# Three readings, three parameters: a cooperative two-state melt

Dear colleague,

Take a melt that converts from a semiconducting to a metallic local structure, with the two structures randomly mixed and their enthalpy difference, entropy difference and mixing energy independent of temperature. In this model the excess heat taken up between two temperatures, together with the structural fractions at both, fixes how cooperative the conversion is. Below I work this out for a model melt of composition As₂Te₃. The readings are made up for this exercise and rounded as data are; the parameters that follow from them belong to the model, not to the real melt.

## The readings and the question

Each As₂Te₃ formula unit is in one of two local states, S (semiconducting) or M (metallic). The fraction in state M is $x$, and all molar quantities refer to one mole of formula units. The melt is heated at constant pressure and stays in internal equilibrium.

| Reading | Value | Standard error |
|---|---|---|
| fraction $x_1$ at $T_1$ = 700 K | 0.265 | 0.005 |
| fraction $x_2$ at $T_2$ = 820 K | 0.678 | 0.005 |
| excess heat $Q$ from $T_1$ to $T_2$ | 12.6 kJ/mol | 0.2 kJ/mol |

The excess heat is what remains after subtracting the heat that a melt held entirely in state S would take up. The three errors are independent, and the temperatures are taken as free of error.

The question is: what are the enthalpy difference $\Delta H$, the entropy difference $\Delta S$ (both M minus S) and the mixing energy $W$, and how uncertain are they?

## The model

I take $\Delta H$, $\Delta S$ and $W$ as independent of temperature, and the two states as randomly mixed. The molar Gibbs energy is then

$$G=G_S(T)+x(\Delta H-T\Delta S)+Wx(1-x)+RT\,[x\ln x+(1-x)\ln(1-x)].$$

A positive $W$ makes unlike neighbours costly. Setting $\partial G/\partial x=0$ gives the equilibrium condition

$$h(x)-T\Delta S+RT\,L(x)=0,$$

$$h=\Delta H+W(1-2x),\qquad L=\ln\frac{x}{1-x}.$$

The excess enthalpy is $x\Delta H+Wx(1-x)$, and its derivative with respect to $x$ is $h$. The excess heat capacity is therefore $C=h\,dx/dT$.

To find $dx/dT$, differentiate the equilibrium condition along the heating path:

$$\left[\frac{RT}{x(1-x)}-2W\right]\frac{dx}{dT}=\Delta S-RL=\frac{h}{T}.$$

The last step uses the equilibrium condition itself. Hence

$$C=\frac{h^2\,x(1-x)}{RT^2\left[1-\dfrac{2Wx(1-x)}{RT}\right]}.$$

The square bracket carries the cooperativity. For $W>0$ it is smaller than one and raises $C$ at given $x$, $T$ and $h$.

## Solving for the parameters

Integrating $C$ over temperature gives the change in excess enthalpy. With $\delta=x_2-x_1$ and $a=1-x_1-x_2$,

$$Q=\delta\,(\Delta H+aW).$$

Write $M=Q/\delta$, the heat per mole converted. Since $1-2x_1=a+\delta$ and $1-2x_2=a-\delta$, the equilibrium conditions at the two temperatures become

$$M+W\delta-T_1\Delta S=-RT_1L_1,$$

$$M-W\delta-T_2\Delta S=-RT_2L_2.$$

Dividing each by its temperature and subtracting the second from the first removes $\Delta S$. Adding the two as they stand removes $W$. The results are

$$W=\frac{RT_1T_2(L_2-L_1)-Q(T_2-T_1)/\delta}{(T_1+T_2)\,\delta},$$

$$\Delta S=\frac{2Q/\delta+R(T_1L_1+T_2L_2)}{T_1+T_2},$$

$$\Delta H=\frac{Q}{\delta}-aW.$$

No slope has been read off a curve, and no starting guess is needed. For the readings above, $\delta$ = 0.413 and $M$ = 30.5 kJ/mol, so that

- $\Delta H$ = 30.1 kJ/mol,
- $\Delta S$ = 39.6 J/(mol K),
- $W$ = 7.58 kJ/mol.

Putting these values back into the equilibrium condition returns both fractions, and integrating $C$ between the two temperatures returns $Q$.

## How close is the melt to criticality?

The curvature of the Gibbs energy is

$$\frac{\partial^2G}{\partial x^2}=\frac{RT}{x(1-x)}-2W.$$

Because $x(1-x)\le 1/4$, the curvature is positive for every $x$ between 0 and 1 when $T$ exceeds

$$T_c=\frac{W}{2R}.$$

At $T_c$ it vanishes at $x=1/2$. The third derivative vanishes there too, while the fourth is positive. Since $L=0$ and $h=\Delta H$ at $x=1/2$, this point satisfies the equilibrium condition, and is then a critical point of the melt, only if $\Delta H=T_c\Delta S$. For the readings above, $T_c$ = 456 K, which lies below $T_1$. Over your whole interval the equilibrium fraction is thus unique and $C$ is finite.

Half conversion occurs where $L=0$ and $h=\Delta H$, that is, at $T_0=\Delta H/\Delta S$ = 760.0 K. The heat capacity there is

$$C_0=\frac{(\Delta S)^2}{4Rm},\qquad m=1-\frac{T_c}{T_0}=1-\frac{W\Delta S}{2R\Delta H}.$$

The margin $m$ measures the distance from criticality. If the parameters changed so that $T_0$ came down to $T_c$ with $\Delta S$ held nonzero, $C_0$ would diverge as $1/m$. A nonzero $W$ alone does not produce the divergence: half conversion has to take place at $T_c$.

The readings give $m$ = 0.400 and $C_0$ = 118 J/(mol K). With the same $\Delta H$ and $\Delta S$ but $W=0$, the value would be 47.1 J/(mol K).

The maximum of $C$ should not be taken for the half-conversion point. At $x=1/2$ the product $x(1-x)$ is stationary, and differentiating $\ln C$ along the path gives

$$\left.\frac{d\ln C}{dT}\right|_{T_0}=-\frac{1}{T_0}\left[2+\frac{3(1-m)}{m}\right].$$

With $0<m<1$ this is negative, so $C$ is already falling at $T_0$. Between $T_1$ and $T_2$ its maximum is 132 J/(mol K), at 735 K.

Temperature is varied from 700 K to 820 K in the plot of $C$, with $\Delta H$ = 30.1 kJ/mol and $\Delta S$ = 39.6 J/(mol K) held fixed, for $W$ = 7.58 kJ/mol and for $W=0$. The cooperative curve lies above the other throughout the interval, and it peaks before half conversion at $T_0$.

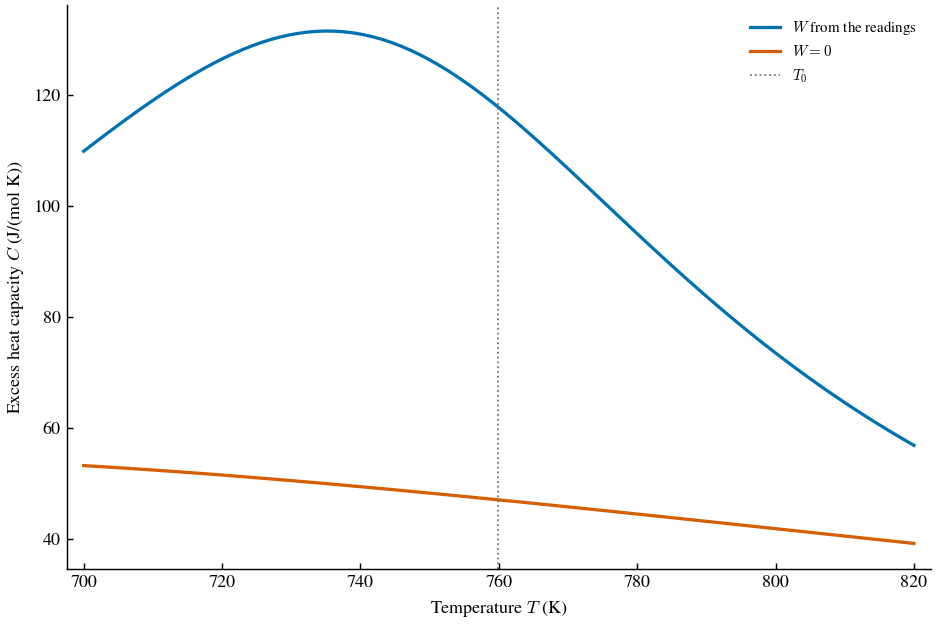

## How the errors carry through

For small independent errors, any inferred quantity $f$ has, to first order,

$$\sigma_f^2=\left(\frac{\partial f}{\partial x_1}\right)^2\sigma_x^2+\left(\frac{\partial f}{\partial x_2}\right)^2\sigma_x^2+\left(\frac{\partial f}{\partial Q}\right)^2\sigma_Q^2.$$

Let $p_i=x_i(1-x_i)$, so that $dL_i/dx_i=1/p_i$, and abbreviate

$$B=\frac{Q(T_2-T_1)}{\delta^2}-W(T_1+T_2).$$

Differentiating the formula for $W$ and using that formula once more to remove the logarithms gives

$$\frac{\partial W}{\partial x_1}=-\frac{RT_1T_2/p_1+B}{(T_1+T_2)\delta},\qquad
\frac{\partial W}{\partial x_2}=\frac{RT_1T_2/p_2+B}{(T_1+T_2)\delta},$$

$$\frac{\partial W}{\partial Q}=-\frac{T_2-T_1}{(T_1+T_2)\delta^2}.$$

For the entropy difference,

$$\frac{\partial\Delta S}{\partial x_1}=\frac{2Q/\delta^2+RT_1/p_1}{T_1+T_2},\qquad
\frac{\partial\Delta S}{\partial x_2}=\frac{-2Q/\delta^2+RT_2/p_2}{T_1+T_2},$$

$$\frac{\partial\Delta S}{\partial Q}=\frac{2}{(T_1+T_2)\delta}.$$

For the enthalpy difference,

$$\frac{\partial\Delta H}{\partial x_1}=\frac{Q}{\delta^2}+W-a\frac{\partial W}{\partial x_1},\qquad
\frac{\partial\Delta H}{\partial x_2}=-\frac{Q}{\delta^2}+W-a\frac{\partial W}{\partial x_2},$$

$$\frac{\partial\Delta H}{\partial Q}=\frac1\delta-a\frac{\partial W}{\partial Q}.$$

The quantities built from these parameters follow by logarithmic differentiation. For a shift in any one reading, define

$$u=\frac{\delta W}{W}+\frac{\delta\Delta S}{\Delta S}-\frac{\delta\Delta H}{\Delta H},$$

where $\delta$ in front of a symbol means its small change. Then

$$\frac{\delta T_0}{T_0}=\frac{\delta\Delta H}{\Delta H}-\frac{\delta\Delta S}{\Delta S},\qquad \delta m=-(1-m)u,$$

$$\frac{\delta C_0}{C_0}=2\frac{\delta\Delta S}{\Delta S}+\frac{1-m}{m}\,u.$$

The factor $(1-m)/m$ grows without bound as $m\to0$: close to criticality, a given relative error $u$ is amplified by the same margin that amplifies the heat capacity.

The table lists the signed shift of each result when one reading is raised by its standard error. The last column is the root of the summed squares.

| Result | $x_1$ raised | $x_2$ raised | $Q$ raised | Total |
|---|---|---|---|---|
| $\Delta H$ (kJ/mol) | 0.42 | -0.34 | 0.49 | 0.73 |
| $\Delta S$ (J/(mol K)) | 0.58 | -0.38 | 0.64 | 0.95 |
| $W$ (kJ/mol) | -0.17 | 0.15 | -0.09 | 0.25 |
| $T_0$ (K) | -0.68 | -1.24 | 0.13 | 1.42 |
| $m$ | 0.013 | -0.013 | 0.007 | 0.020 |
| $C_0$ (J/(mol K)) | -0.42 | 1.57 | 1.60 | 2.28 |

Please carry the signs along. In each reading's column, $\Delta H$ and $\Delta S$ shift in the same direction, so their errors largely cancel in $T_0$. The relative error of $T_0$ is less than one fifth of that of $\Delta H$. Treating the errors of $\Delta H$ and $\Delta S$ as independent would give 26 K for the error of $T_0$, instead of 1.4 K. The same mistake with all three parameters would give 12 J/(mol K) for $C_0$, instead of 2.3 J/(mol K).

## What a narrower interval would do

Suppose you moved the two temperatures together around a mean $T$, keeping the reading errors fixed. Let $s=dx/dT$ and $p=x(1-x)$ at $T$. To leading order $\delta=s(T_2-T_1)$ and $Q=h\delta$, while the equation for $dx/dT$ gives $h/s=T(RT/p-2W)$. Inserting these in the derivatives of $W$ yields

$$\frac{\partial W}{\partial x_1}\to-\frac{RT/p-2W}{\delta},\qquad
\frac{\partial W}{\partial x_2}\to\frac{RT/p-2W}{\delta},\qquad
\frac{\partial W}{\partial Q}\to-\frac{1}{2Ts\,\delta}.$$

All three grow as $1/\delta$. In this limit, halving the converted fraction doubles the error of $W$, so two closely spaced fractions are a poor way to determine the cooperativity.

## The answer

Within the model, your three readings give

- $\Delta H$ = 30.1 ± 0.7 kJ/mol,
- $\Delta S$ = 39.6 ± 0.9 J/(mol K),
- $W$ = 7.58 ± 0.25 kJ/mol.

The margin is $m$ = 0.400 ± 0.020, which is 20 standard errors away from zero. The model melt is cooperative, since $W$ is positive by 30 standard errors, and it passes half conversion above $T_c$, with a finite heat capacity of 117.8 ± 2.3 J/(mol K).

Yours,

Henrik